## Heat of formation of a model Rh–Pd alloy

**Problem.** I model Rh (A) and Pd (B) by rectangular d bands with an assumed common width $W$ = 6 eV and assumed d counts $N_A$ = 8 and $N_B$ = 9. For the equiatomic alloy I want the d-level splitting that keeps each atom neutral, the heat of formation $\Delta H$ per atom, and the fillings at which $\Delta H$ is negative.

**Premises.** I take five orthonormal d orbitals per atom, no magnetism, and zero temperature and pressure. Both metals and the alloy share one lattice, the same hopping integrals and the same repulsive energy. Each atom keeps its d count, and $\Delta H$ is the change in bond energy, which measures each atom's occupied states from its own level.

I write $N=(N_A+N_B)/2$, $\Delta N=N_B-N_A$ and $P=N(10-N)$. The alloy levels are $E_{A,B}=\mp\Delta E/2$.

**Pure metals.** A band centred on zero with density $10/W$ fills to $E_F=W(N_i/10-1/2)$, so

$$U_i=\int_{-W/2}^{E_F}\frac{10E}{W}\,dE=-\frac{W}{20}N_i(10-N_i).$$

The average is $(U_A+U_B)/2=-WP/20+W\Delta N^2/80$.

**Alloy band.** The second moment per orbital is the hopping part, $W^2/12$, plus the on-site part, $\Delta E^2/4$. I take the alloy band as a rectangle with this moment:

$$W_{AB}^2=W^2+3\Delta E^2.$$

I take the local densities of states as linear in $E$ across this band. Requiring ten states centred on each atom's level fixes them:

$$n_{A,B}(E)=\frac{10}{W_{AB}}\left(1\mp\frac{6\,\Delta E\,E}{W_{AB}^2}\right).$$

Integrating $n_B-n_A$ up to $E_F=W_{AB}(N/10-1/2)$ gives the neutrality condition

$$\Delta N=-\frac35\,P\,\frac{\Delta E}{W_{AB}}.\tag{1}$$

Both densities are non-negative for $|\Delta E|\le W_{AB}/3$, that is, for $|\Delta N|\le P/5$.

**Heat of formation.** The alloy's bond energy per atom is

$$U_{AB}=\frac12\sum_{i=A,B}\int_{-W_{AB}/2}^{E_F}(E-E_i)\,n_i\,dE=-\frac{W_{AB}P}{20}-\frac{\Delta N\,\Delta E}{4}.$$

Subtracting the pure-metal average, I get

$$\Delta H=-\frac{W\Delta N^2}{80}-\frac{\Delta N\,\Delta E}{4}-\frac{P}{20}(W_{AB}-W).\tag{2}$$

For $3\Delta E^2\ll W^2$ I expand $W_{AB}-W\simeq3\Delta E^2/(2W)$, so to second order

$$\Delta H=-\frac{W\Delta N^2}{80}-\frac{\Delta N\,\Delta E}{4}-\frac{3P\,\Delta E^2}{40W}.\tag{3}$$

To first order, (1) gives $\Delta E=-5W\Delta N/(3P)$. The last two terms of (3) become $5/12$ and $-5/24$ times $W\Delta N^2/P$, hence

$$\boxed{\Delta H=W\Delta N^2\left[\frac{5}{24N(10-N)}-\frac1{80}\right]}\tag{4}$$

For $\Delta N\ne0$ this is negative when $P>50/3$, or $|N-5|<5/\sqrt3$: between $N$ = 2.11 and 7.89.

**Numbers.** Here $N$ = 8.5, $\Delta N$ = 1.0 and $P$ = 12.75, so $|\Delta N|$ is below the limit $P/5$ = 2.55. The first-order splitting is

$\Delta E$ = −5 × 6 eV × 1.0 / (3 × 12.75) = −0.784 eV,

with the Pd level lower. The three terms of (3) give

$\Delta H$ = -75.00 meV + 196.08 meV − 98.04 meV = **23.04 meV per atom**,

or 2.22 kJ per mole of atoms.

**Truncation error.** Without expanding, (1) gives $W_{AB}=W/\sqrt{1-u}$ with $u=25\Delta N^2/(3P^2)$ = 0.0513, and (2) becomes

$$\Delta H=\frac{WP}{20}\left(1-\sqrt{1-u}\right)-\frac{W\Delta N^2}{80}.$$

This is 24.33 meV per atom, 5.6% above (4). Both values are positive, so at zero temperature my model Rh–Pd alloy lowers its energy by separating into the pure metals.

The minimum of $\Delta H$ lies at half filling, where (4) gives −25 meV per atom, as the plot against $N$ at fixed $W$ = 6 eV and $\Delta N$ = 1.0 shows. The unexpanded result lies slightly above (4), and the gap grows toward either end of the band. Rh–Pd, at $N$ = 8.5, falls beyond the sign change of both curves, which (4) puts at $N$ = 7.89.

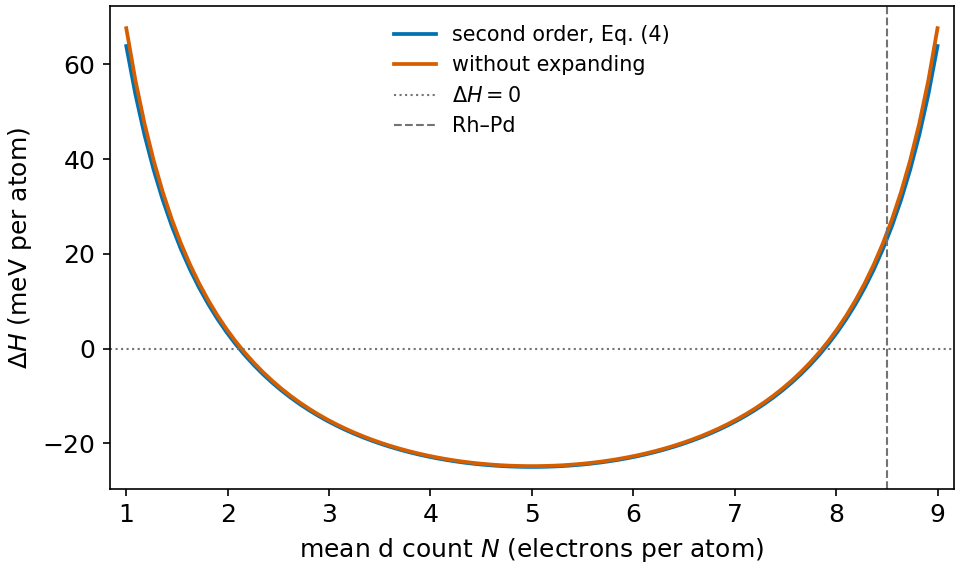

